Dear colleague,

A cold mirror facing the back of your wafer raises the emissivity that a pyrometer sees there and compresses its variation from wafer to wafer. I derive this from a model with two streams of radiation and put in numbers for your oxide-coated back. I then compare the model with the general case, in which the surfaces scatter between any number of directions and polarisations.

## Premises

The wafer is opaque and has a uniform temperature $T$. I fix one wavelength $\lambda$, which no reflection changes, and write Planck's spectral radiance as

$$B(T)=\frac{2hc^2}{\lambda^5}\,\frac{1}{e^{\Theta/T}-1},\qquad \Theta=\frac{hc}{\lambda k_B},\tag{1}$$

where $h$ is Planck's constant, $c$ the speed of light and $k_B$ Boltzmann's constant. The back emits the radiance $\varepsilon B$, with $0<\varepsilon\le 1$, whatever radiation falls on it. By Kirchhoff's law it absorbs the fraction $\varepsilon$ of the incident radiation, and being opaque it reflects the rest, $1-\varepsilon$. The oxide enters the model through $\varepsilon$ alone.

The plate is parallel to the wafer, reflects the fraction $R_p$ and absorbs the remainder. By "cold" I mean that its own emission is set to zero. By "large" I mean that both surfaces are laterally uniform and unbounded, so that nothing enters or leaves at an edge. The gap neither absorbs nor emits, the state is steady, and successive reflections add in intensity, without interference across the gap.

Your pyrometer samples the radiance $J$ that leaves the wafer, and I take it not to disturb the cavity. The apparent emissivity is defined as $\varepsilon_a=J/B(T)$.

For the smallest model I take both surfaces to be specular and isotropic. A ray then keeps its angle to the normal and its polarisation, s or p, at every reflection. Each combination of angle and polarisation forms a closed channel, and $\varepsilon$ and $R_p$ are the values for the channel that you observe.

## Two streams

One channel has two unknowns: the radiance $J$ travelling from wafer to plate, and the radiance $G$ travelling back. The wafer emits and reflects, while the plate reflects without emitting:

$$J=\varepsilon B+(1-\varepsilon)\,G,\qquad G=R_pJ.\tag{2}$$

Inserting the second equation into the first gives $J\,[1-R_p(1-\varepsilon)]=\varepsilon B$. The bracket is at least $\varepsilon$ and hence positive, so

$$\boxed{\;\varepsilon_a=f(\varepsilon,R_p)\equiv\frac{\varepsilon}{1-R_p(1-\varepsilon)}\;}\tag{3}$$

You can reach the same result by following the rays. Each round trip multiplies a radiance by $R_p(1-\varepsilon)<1$, and the radiation leaving the wafer is the sum of contributions that have made $n=0,1,2,\dots$ round trips:

$$\varepsilon_a=\varepsilon\sum_{n=0}^{\infty}\left[R_p(1-\varepsilon)\right]^n .$$

This geometric series sums to (3).

The solution conserves energy. The net loss of the wafer is its emission minus its absorption, $\varepsilon(B-G)$, and the plate absorbs $(1-R_p)J$. With (3) the two are equal:

$$\varepsilon\,(B-G)=(1-R_p)\,J=\frac{\varepsilon\,(1-R_p)}{1-R_p(1-\varepsilon)}\,B .$$

For a perfect reflector, $R_p=1$, the net loss vanishes, which forces $G=J=B$. The gap then holds black-body radiation at the wafer temperature. Whatever the wafer lacks in emission, $(1-\varepsilon)B$, it supplies by reflection, and $\varepsilon$ drops out of the signal.

## How the error is suppressed

Two rearrangements of (3) show how this limit is approached:

$$1-\varepsilon_a=\frac{(1-\varepsilon)(1-R_p)}{1-R_p(1-\varepsilon)},\tag{4}$$

$$\frac{1}{\varepsilon_a}-1=(1-R_p)\left(\frac{1}{\varepsilon}-1\right).\tag{5}$$

Equation (5) says that the plate multiplies the departure from blackness, measured as $1/\varepsilon-1$, by its own absorptance $1-R_p$. It follows that $\varepsilon\le\varepsilon_a\le1$, and that the difference in $1/\varepsilon_a$ between any two wafers is $1-R_p$ times their difference in $1/\varepsilon$. It also gives the condition for a nearly black cavity, $(1-R_p)(1-\varepsilon)\ll\varepsilon$. Thus $\varepsilon_a\to1$ as $R_p\to1$ at fixed $\varepsilon>0$, whereas $\varepsilon_a\to0$ as $\varepsilon\to0$ at fixed $R_p<1$.

A small relative change of $\varepsilon$ reaches the signal multiplied by

$$S=\frac{\partial\ln\varepsilon_a}{\partial\ln\varepsilon}=\frac{1-R_p}{1-R_p(1-\varepsilon)},\tag{6}$$

which is 1 for a black plate and 0 for a perfect reflector.

To turn signal into temperature, let the pyrometer report the brightness temperature $T_b$, defined by $B(T_b)=J=\varepsilon_aB(T)$. Inverting (1) gives

$$T_b=\frac{\Theta}{\ln\left[1+\left(e^{\Theta/T}-1\right)/\varepsilon_a\right]}.\tag{7}$$

This rises with $\varepsilon_a$ and equals $T$ at $\varepsilon_a=1$, so the shortfall $\Delta=T-T_b$ is non-negative. Inserting (5) and expanding to first order in $1-R_p$, I find

$$\Delta\simeq\tau\,(1-R_p)\left(\frac1\varepsilon-1\right),\qquad \tau=\frac{T^2}{\Theta}\left(1-e^{-\Theta/T}\right).\tag{8}$$

## Numbers for your wafers

The emissivity of your oxide-coated backs lies between a low value $\varepsilon_L$ = 0.5 and a high value $\varepsilon_H$ = 0.8. I take an anneal at $T$ = 1300 K and an assumed pyrometer wavelength of 1000 nm, so that $\Theta$ = 14388 K and $\tau$ = 117 K. For the plate I use the assumed reflectances 0.8, 0.95 and 0.99, together with a black plate, $R_p=0$, which returns nothing. The results are those of the model with these parameters.

The table follows from (3) and (7). Its last column, the spread $\Delta_L-\Delta_H$, is the difference between the readings of the two extreme wafers at the same true temperature.

| $R_p$ | $\varepsilon_a$ for $\varepsilon_L$ | $\varepsilon_a$ for $\varepsilon_H$ | $\Delta_L$ (K) | $\Delta_H$ (K) | Spread (K) |
|---|---|---|---|---|---|
| 0 | 0.5000 | 0.8000 | 76.62 | 25.69 | 50.93 |
| 0.8 | 0.8333 | 0.9524 | 21.07 | 5.71 | 15.36 |
| 0.95 | 0.9524 | 0.9877 | 5.71 | 1.46 | 4.25 |
| 0.99 | 0.9901 | 0.9975 | 1.17 | 0.29 | 0.87 |

At $R_p$ = 0.95 the spread is smaller than with the black plate by a factor of 12.0. The first-order formula (8) puts it at 4.40 K, against 4.25 K from (7). The sensitivity (6) is 0.0952 for the low-emissivity wafer and 0.0617 for the high-emissivity one.

Compared with the full result (7), the first-order formula (8) overstates the shortfall of both wafers, as the plot against the plate's absorptance $1-R_p$ shows for $T$ = 1300 K and $\lambda$ = 1000 nm. For a good mirror the two nearly coincide, so that $\Delta_L$, $\Delta_H$ and hence their spread fall in proportion to $1-R_p$. They part towards the black plate, most for $\varepsilon_L$, where (8) ends at 117 K and (7) at 76.6 K.

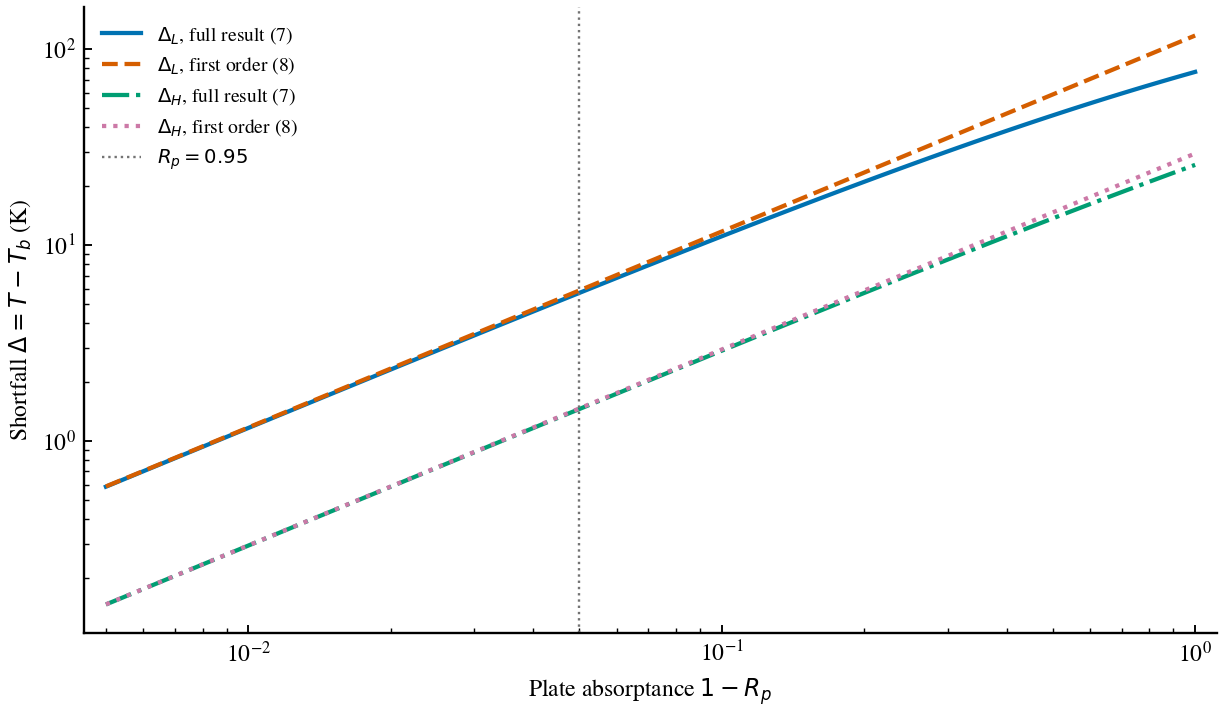

An emissivity setting on the instrument divides both signals by the same number and leaves their ratio unchanged. The plate changes the ratio itself, from 1.60 to 1.037 at this reflectance. If you want a spread of 1 K, solving (3) and (7) for the reflectance gives $R_p$ = 0.9886.

In return, the reading now depends on the plate, through

$$\frac{\partial\ln\varepsilon_a}{\partial R_p}=\frac{1-\varepsilon}{1-R_p(1-\varepsilon)} .$$

This tends to $1/\varepsilon-1$ as $R_p\to1$, so it survives in the limit that removes the sensitivity to $\varepsilon$. By (3) and (7), an assumed fall of $R_p$ from 0.95 to 0.94 lowers the reading by 1.10 K for $\varepsilon_L$ and by 0.289 K for $\varepsilon_H$.

## The general statement

I now drop the premise of specular, isotropic surfaces and keep the others. Divide directions and polarisations into $N$ channels whose intensities add. Let $W_{ij}\ge0$ be the radiance that the wafer reflects into channel $i$ per unit radiance incident in channel $j$, and let $P_{ij}\ge0$ be the same quantity for the plate. Collect the channel emissivities $\varepsilon_i>0$ in a vector $\mathbf e$ and the apparent emissivities $a_i=J_i/B$ in a vector $\mathbf a$. Write $\mathbf u$ for the vector whose entries are all 1.

In an enclosure at its own temperature, the wafer receives and sends out the radiance $B$ in every channel. Kirchhoff's law therefore takes the form

$$\varepsilon_i+\sum_jW_{ij}=1,\qquad\text{or}\qquad \mathbf e+W\mathbf u=\mathbf u.\tag{9}$$

The reflectance of the plate in channel $i$ is the row sum $R_i=\sum_jP_{ij}\le1$, and a perfect reflector is a plate with $P\mathbf u=\mathbf u$. The balance (2) becomes

$$\mathbf a=\mathbf e+WP\,\mathbf a,\qquad\text{so}\qquad \mathbf a=(I-WP)^{-1}\mathbf e,\tag{10}$$

with $I$ the unit matrix. Every row sum of $WP$ is at most $1-\varepsilon_i<1$. Hence the series $\sum_n(WP)^n$ converges to the inverse in (10), and that inverse has non-negative entries. For $N=1$, (10) is (3).

Applying $I-WP$ to $\mathbf u-\mathbf a$ and using (9) gives the counterpart of (4):

$$\mathbf u-\mathbf a=(I-WP)^{-1}\,W\,(\mathbf u-P\mathbf u).\tag{11}$$

The right-hand sides of (10) and (11) have non-negative entries, so $0\le a_i\le1$. For a perfect reflector the right-hand side of (11) vanishes. **The limit $a_i=1$ therefore holds in every channel, however the two surfaces scatter.**

The two-stream formula also bounds the general solution. Let all $\varepsilon_i$ lie between $\varepsilon_->0$ and $\varepsilon_+$, and all $R_i$ between $R_-$ and $R_+$. Let $a_-$ be the smallest of the $a_i$, occurring in channel $k$. Every entry of $P\mathbf a$ is at least $R_-a_-$, so (9) and (10) give

$$a_-\ge\varepsilon_k+(1-\varepsilon_k)R_-a_-\ge\varepsilon_-+(1-\varepsilon_-)R_-a_- .$$

The second step uses $R_-a_-\le1$, which makes the middle expression a non-decreasing function of $\varepsilon_k$. Solving for $a_-$, and repeating the argument with reversed inequalities for the largest entry, I obtain

$$f(\varepsilon_-,R_-)\le a_i\le f(\varepsilon_+,R_+).\tag{12}$$

If all channels share one emissivity and one plate reflectance, the two bounds coincide. Formula (3) is then exact for specular, diffuse or partly diffuse surfaces alike, and for any $N$.

## Two channels that mix

The smallest case in which (10) can differ from (3) has two channels. Let the wafer be specular, with reflectances $\rho_1=1-\varepsilon_1$ and $\rho_2=1-\varepsilon_2$. Let the plate transfer a fraction $m$ of what it reflects into the other channel:

$$W=\begin{pmatrix}\rho_1&0\\0&\rho_2\end{pmatrix},\qquad P=R_p\begin{pmatrix}1-m&m\\m&1-m\end{pmatrix}.$$

Here $W(\mathbf u-P\mathbf u)$ has the entries $(1-R_p)\rho_1$ and $(1-R_p)\rho_2$. Cramer's rule applied to (11) gives

$$1-a_1=\frac{(1-R_p)\,\rho_1\,[1-R_p\rho_2(1-2m)]}{1-R_p(1-m)(\rho_1+\rho_2)+R_p^2\rho_1\rho_2(1-2m)},\tag{13}$$

and $a_2$ follows by exchanging the indices. The factor $1-R_p$ displays the perfect-reflector limit for every $m$. At $m=0$ the denominator factorises into $(1-R_p\rho_1)(1-R_p\rho_2)$, and (4) returns. At $m=1/2$, which is complete mixing, (13) becomes

$$1-a_1=\frac{(1-\varepsilon_1)(1-R_p)}{1-R_p(1-\bar\varepsilon)},\qquad\bar\varepsilon=\frac{\varepsilon_1+\varepsilon_2}{2}.\tag{14}$$

Compared with (4), the numerator keeps the emissivity of the observed channel, while the denominator, which sums the round trips, contains the mean of both.

For numbers, assume a single wafer with $\varepsilon_1$ = 0.5 and $\varepsilon_2$ = 0.8, facing the plate with $R_p$ = 0.95. Between the two cases just treated I add an assumed partial mixing of $m$ = 0.1. The shortfalls $\Delta_1$ and $\Delta_2$ follow from (7), with $a_1$ or $a_2$ in place of $\varepsilon_a$.

| $m$ | $a_1$ | $a_2$ | $\Delta_1$ (K) | $\Delta_2$ (K) |
|---|---|---|---|---|
| 0 | 0.9524 | 0.9877 | 5.71 | 1.46 |
| 0.1 | 0.9552 | 0.9869 | 5.36 | 1.55 |
| 1/2 | 0.9625 | 0.9850 | 4.47 | 1.77 |

Down the table, mixing raises the weaker channel and lowers the stronger one, and both stay inside the bounds (12), which are the entries of the first row. Suppose that you observed channel 1 under complete mixing and corrected it with (3), by solving $f(\varepsilon_1,R_p)\,B(T')=J_1$ for $T'$. You would then overestimate the temperature by 1.25 K.

To use (12) for your wafers, the stated emissivity range has to cover every channel, including those that you do not observe. Indeed, by (14), a wafer with $\varepsilon_1=\varepsilon_L$ and $\varepsilon_2<\varepsilon_L$ has $a_1<f(\varepsilon_L,R_p)$ whenever $0<R_p<1$. If the emissivity does lie between 0.5 and 0.8 in every channel, and the plate has the reflectance 0.95 in every channel, then (7) and (12) place your reading between 1.46 K and 5.71 K below the true temperature, however the surfaces scatter. With a black plate the same wafers read between 25.7 K and 76.6 K low.